# Two short formulas for one pole energy

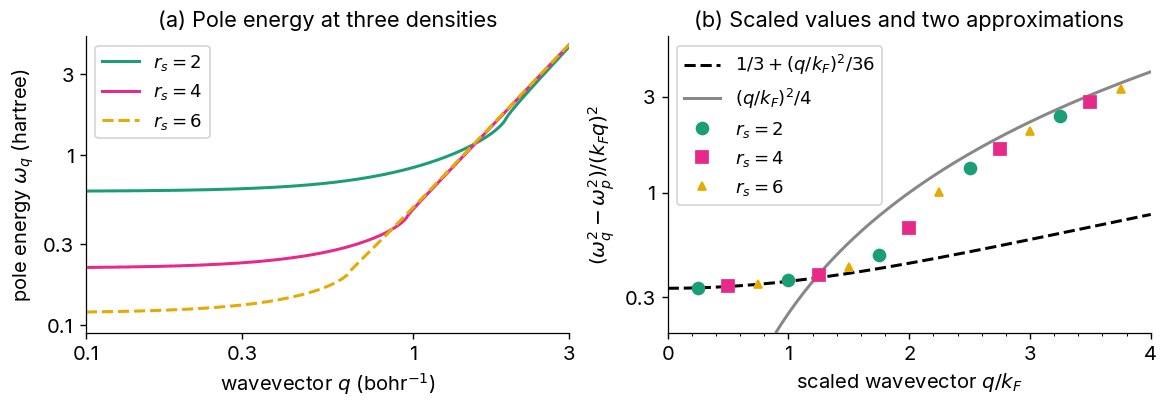

This is the uniform electron gas in the random-phase approximation. We replace its whole loss spectrum at wavevector $q$ by a single line at energy $\omega_q$, fixed by the f-sum rule and static screening. That line is not the plasmon: at small $q$, its squared energy $\omega_q^2$ grows as $\tfrac13k_F^2q^2$ (atomic units), while the plasmon's squared energy grows as $\tfrac35k_F^2q^2$.

Which short formula should you use for $\omega_q$? Look at the right panel. Subtracting the squared plasma frequency $\omega_p^2$ and dividing by $(k_Fq)^2$, with $k_F$ the Fermi wavevector, puts all three densities on one curve.

On the left, the markers sit on the black dashed line, the small-$q$ expansion. On the right, they close in on the grey line, the free-electron limit. Grey also cuts through the markers near 1.25, but by the next triangle it is well above them.

So where do we change formulas? Find the magenta square that hangs halfway between the two lines, and read the wavevector below it. There dashed gives $4/9$, grey gives $1$, and the square is at $2/3$. One formula is low by a factor of 1.5, the other high by the same factor.

That wavevector is the diameter of the Fermi sphere. Up to it, $q$ can join two points on the Fermi surface at no energy cost. Beyond it, every electron–hole pair costs energy, static screening weakens quickly, and $\omega_q$ climbs.

Now the left panel. Each curve has a small bend at its own Fermi diameter. Since $k_F\propto1/r_s$, where $r_s$ is the electron spacing parameter, the dilute gas bends first.

Go to $q\approx1.5$ bohr$^{-1}$, where the curves run together. Teal and yellow have almost the same energy there, yet teal is still before its bend and yellow is far past its own. For teal, take the dashed formula; for yellow, the grey one.